# Solution key: how sudden is "sudden" for a deep donor in β-Ga₂O₃?

## Data and conventions

A uniformly doped n-type layer of β-Ga₂O₃ contains $N_D$ donors and $N_A$ acceptors per volume, with $N_D>N_A$. Each donor has one level and holds at most one electron. All acceptors stay ionised and holes are left out. The electron density is $n$, the emission rate of a neutral donor is $e_n$, and the capture coefficient of an ionised donor is $c_n$. The elementary charge is $q>0$.

A blocking contact lies at $x=0$, with its normal along $a^*$, and $x$ points into the layer. The layer is thicker than any depletion width below. The band bending $V$, counted as a positive voltage, starts at zero. The depletion edge is abrupt and follows $V$ without delay. Electrons emitted inside the depleted region leave at once, so capture is absent there, and $e_n$ does not depend on the field.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Donor density $N_D$ | 10¹⁷ cm⁻³ | given |
| Acceptor density $N_A$ | 10¹⁵ cm⁻³ | given |
| Final band bending $V_1$ | 10 V | given |
| Donor depth $E_d$ below the conduction band | 0.3 eV | assumed |
| Effective density of states $N_c$ | 4 × 10¹⁸ cm⁻³ | assumed |
| Capture coefficient $c_n$ | 10⁻⁸ cm³/s | assumed |
| Static dielectric constant $\kappa$ along $a^*$ | 10.2 | compiled value, Gopalan 2020 |

The numerical results therefore belong to a model donor in a layer with the permittivity of β-Ga₂O₃.

## (a) Find the response time of neutral material. (4 marks)

Neutrality requires $N_D^+=n+N_A$, which leaves $N_D-N_A-n$ neutral donors. Emission minus capture gives

$$\frac{dn}{dt}=e_n(N_D-N_A-n)-c_n n(n+N_A).$$

Put $n=n_0+\delta$, where $n_0$ is the equilibrium density. The constant terms cancel, and

$$\frac{d\delta}{dt}=-\left[e_n+c_n(2n_0+N_A)\right]\delta-c_n\delta^2 .$$

For small $\delta$ the quadratic term drops out, so

$$\frac1{\tau_n}=e_n+c_n(2n_0+N_A).$$

Detailed balance for non-degenerate electrons and a donor level of spin degeneracy 2 fixes the emission rate:

$$e_n=c_n n_1,\qquad n_1=\frac{N_c}{2}\,e^{-E_d/k_BT}.$$

The equilibrium density is the positive root of $n_0(n_0+N_A)=n_1(N_D-N_A-n_0)$:

$$n_0=\tfrac12\left[-(N_A+n_1)+\sqrt{(N_A+n_1)^2+4n_1(N_D-N_A)}\right].$$

The values are $n_1=$ 1.82 × 10¹³ cm⁻³ and $n_0=$ 9.28 × 10¹⁴ cm⁻³. The emission time is $1/e_n=$ 5.48 µs, and the neutral response time is $\tau_n=$ 34.8 ns.

## (b) Find the initial and the static width for a sudden step. (4 marks)

Let $N(x)$ be the net density of positive space charge divided by $q$. The field vanishes at the edge $W$. Two integrations of Poisson's equation, the second by parts, give

$$V=\frac{q}{\kappa\varepsilon_0}\int_0^W xN(x)\,dx .$$

When the electrons are removed from neutral material, the charge left behind has density $N_D^+-N_A=n_0$. Call this pre-ionised value $N_0=n_0$. With every donor ionised the density is $N_\infty=N_D-N_A$. Without capture, the density obeys

$$\frac{\partial N}{\partial t}=e_n(N_\infty-N),$$

so the time constant of the depleted layer is $1/e_n$.

After a sudden step the whole layer starts from $N_0$. Hence

$$W_0=\sqrt{\frac{2\kappa\varepsilon_0V_1}{qN_0}},\qquad
W_\infty=\sqrt{\frac{2\kappa\varepsilon_0V_1}{qN_\infty}},\qquad
\frac{W_0}{W_\infty}=\sqrt{\frac{N_\infty}{N_0}} .$$

Here $W_0=$ 3.49 µm and $W_\infty=$ 0.337 µm. The initial width exceeds the static one by a factor of 10.3.

## (c) Identify where suddenness enters. (2 marks)

It enters in the words "the whole layer starts from $N_0$". This requires that no donor emits while the edge moves outward.

Now let the band bending rise linearly, $V(t)=V_1t/t_r$, during a ramp time $t_r$. A plane near the contact is depleted early and has time to emit before the ramp ends. A plane near the final edge has almost none. At $t=t_r$ the charge is therefore larger than $N_0$ and non-uniform, and the width is smaller than $W_0$.

The rate equation for $N$ is unchanged. Dropping the assumption alters the starting charge of the relaxation, while each plane that remains depleted still relaxes with the time constant $1/e_n$.

## (d) Derive the first correction to the initial width. (5 marks)

Work to first order in $t_r$. Without emission the edge follows $W^2=W_0^2\,t/t_r$, so the plane at $x$ is depleted at $t_r x^2/W_0^2$. By the end of the ramp it has been emitting for

$$t_r\left(1-\frac{x^2}{W_0^2}\right).$$

Its charge density is then

$$N(x)=N_0+(N_\infty-N_0)\,e_nt_r\left(1-\frac{x^2}{W_0^2}\right).$$

The second term is already of first order, so its integral may run to $W_0$ instead of $W$:

$$\int_0^{W_0}x\left(1-\frac{x^2}{W_0^2}\right)dx=\frac{W_0^2}{4}.$$

The band bending at the end of the ramp is the same as for the sudden step. Equating the two integrals of $xN$ gives

$$\frac{N_0W^2}{2}+(N_\infty-N_0)\,e_nt_r\frac{W_0^2}{4}=\frac{N_0W_0^2}{2}.$$

Solving for $W^2$ and expanding the square root,

$$\boxed{\;\frac{W(t_r)}{W_0}=1-\frac{a}{4},\qquad a=\frac{N_\infty-N_0}{N_0}\,e_nt_r\;}$$

The small parameter is not $e_nt_r$ itself. It is multiplied by the ratio of the charge still to be released to the charge present at the start.

## (e) Which time must the ramp be compared with? (3 marks)

Equilibrium in neutral material means $e_n(N_\infty-n_0)=c_nn_0(n_0+N_A)$. Division by $n_0=N_0$ turns the parameter into

$$a=c_n(n_0+N_A)\,t_r .$$

The factor $c_n(n_0+N_A)$ is the rate at which a free electron in neutral material is captured by ionised donors. The ramp must therefore be short compared with this capture time, which is 51.9 ns here.

Comparison with part (a) shows that

$$c_n(n_0+N_A)<e_n+c_n(2n_0+N_A)=\frac1{\tau_n}.$$

Hence the first-order loss of width, $a/4$, is smaller than $t_r/(4\tau_n)$. A ramp that is short compared with the neutral response time satisfies the assumption. A ramp that is merely short compared with $1/e_n$ need not.

## (f) Solve the ramp without expanding in its duration. (5 marks)

Define $z=t/t_r$, $\eta=e_nt_r$, $r=N_\infty/N_0$ and $v=W^2/W_0^2$. Differentiate the condition $\int_0^W xN\,dx=\kappa\varepsilon_0V/q$ with respect to time. The moving edge contributes $N_0W\,dW/dt$, since a freshly depleted plane has density $N_0$. The interior contributes

$$e_n\left(\frac{N_\infty W^2}{2}-\frac{\kappa\varepsilon_0V}{q}\right).$$

In the scaled variables the sum becomes a linear equation:

$$\frac{dv}{dz}+r\eta\,v=1+\eta z,\qquad v(0)=0 .$$

Its solution is

$$v(z)=\frac zr+\frac{r-1}{r^2\eta}\left(1-e^{-r\eta z}\right).$$

Both terms increase with $z$ because $r>1$. The edge thus moves outward throughout the ramp and each plane is depleted once, as the derivation requires. At the end of the ramp

$$\frac{W(t_r)}{W_0}=\sqrt{\frac1r+\frac{r-1}{r^2\eta}\left(1-e^{-r\eta}\right)} .$$

For $\eta\to0$ the radicand is $1-(r-1)\eta/2$ to first order. Since $(r-1)\eta=a$, this confirms part (d). For $\eta\to\infty$ the radicand tends to $1/r$ and the width tends to $W_\infty$: a slow ramp produces no excess width.

## (g) How large is the correction in this layer? (4 marks)

| $t_r$ (ns) | $e_nt_r$ | $1-a/4$ | $W(t_r)/W_0$, part (f) | $W(t_r)/W_\infty$ |
|---|---|---|---|---|
| 10 | 0.00182 | 0.952 | 0.954 | 9.85 |
| 100 | 0.0182 | 0.518 | 0.668 | 6.89 |
| 1000 | 0.182 | −3.82 | 0.245 | 2.54 |

For the ramp of 10 ns the first correction lowers the initial width by 4.82 %. The solution of part (f) gives 4.63 %, so the two losses differ by less than a tenth of the first-order value. The width at the end of the ramp is 3.32 µm instead of 3.49 µm.

For the ramp of 1000 ns the first-order formula returns a negative width, and the expression of part (f) must be used. This ramp is still shorter than the emission time, yet the initial width is less than a third of the sudden value.

Which of the two times, capture or emission, marks the end of the sudden regime? The plot shows $W(t_r)/W_0$ from part (f) against the ramp time, for the model donor at 300 K with $N_D=$ 10¹⁷ cm⁻³, $N_A=$ 10¹⁵ cm⁻³ and $V_1=$ 10 V. The width falls to 0.80 of its sudden value when the ramp lasts one capture time, and by the emission time it is only 1.4 times the static width.

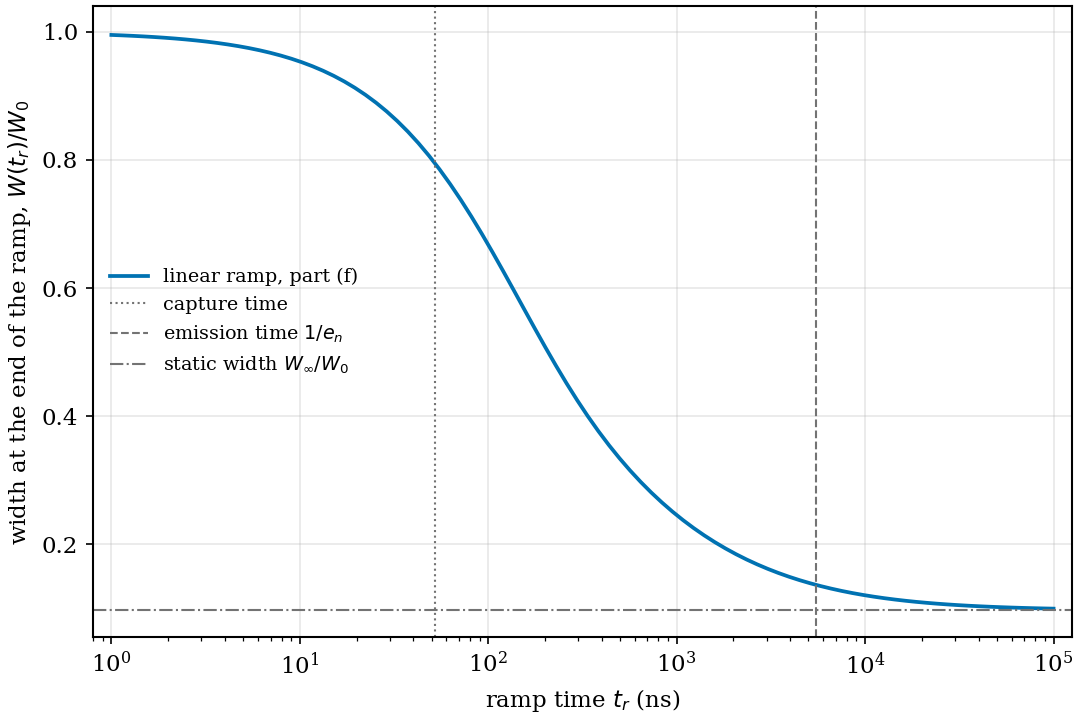

To keep the first-order loss at or below 1 %, the ramp time must satisfy

$$t_r\le\frac{4f}{c_n(n_0+N_A)},$$

where $f$ is the permitted fractional loss. For this model donor the limit is 2.07 ns, compared with an emission time of 5.48 µs.

**Final answer.** A linear ramp reduces the ratio of initial to static width from $\sqrt{N_\infty/N_0}$ to

$$\frac{W(t_r)}{W_\infty}=\sqrt{\frac{N_\infty}{N_0}}\left[1-\frac{c_n(n_0+N_A)\,t_r}{4}\right]$$

to first order in $t_r$.